# Which replicas actually swap?

Two copies of a four-cell model ferroelectric, with rough hafnia-like parameters, are simulated classically at 300 K. One feels no field, the other 0.5 MV/cm. Now and then they try to exchange configurations. The colours show how often each pair of dipoles occurs in equilibrium before an attempt; the lines give the probability $A$ that the exchange is accepted.

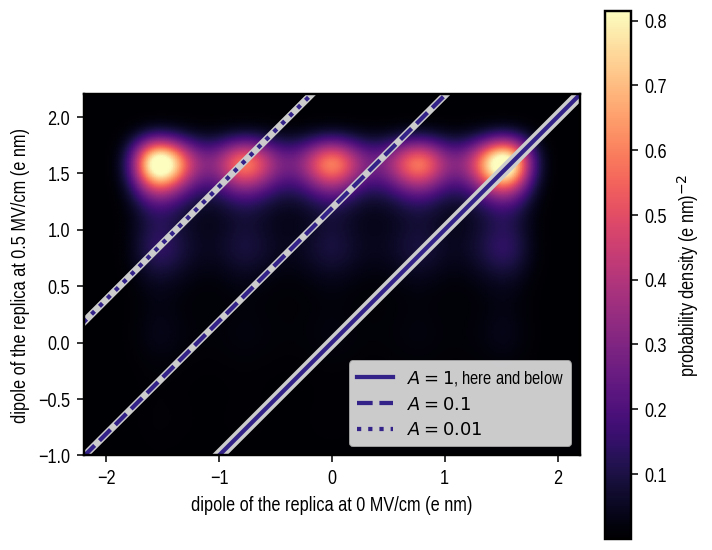

**Mira:** The two brightest spots match. In the left one the copies point in opposite directions, in the right one they agree. So swaps should bring in a reversed configuration as often as a similar one.

**Jonas:** I don't think so. Brightness counts attempts, not successes.

**Mira:** But why would the successes differ?

**Jonas:** Look at where the lines run. The solid one, $A=1$, cuts through the right spot. The left spot lies beyond even the dotted one, so fewer than 1 in 100 of its attempts succeed.

**Mira:** How many fewer?

**Jonas:** Going straight up from the solid line to the dashed one takes about 1.2 e nm and costs a factor of ten. The left spot is at about $(-1.5,\,1.6)$, so it sits 3.1 e nm above the solid line. That gives $10^{-3.1/1.2}\approx 0.003$, about 1 in 400.

**Mira:** So the field is what refuses it. The swap would put a dipole of $-1.5$ e nm into the copy whose field favours $+1.6$. The zero-field copy gains nothing in return, because it has no field energy.

**Jonas:** Yes. And the barrier between the two orientations doesn't enter $A$ at all: both configurations exist before and after the swap, so their internal energies cancel.

**Mira:** Then I was wrong about the left spot. But the three spots between must be partly reversed cells. Each step to the right is about 0.75 e nm, so $A$ grows by $10^{0.75/1.2}\approx 4$.

**Jonas:** So a zero-field copy that has turned some cells by itself swaps more easily. How long that takes, this map can't say: it has no time axis.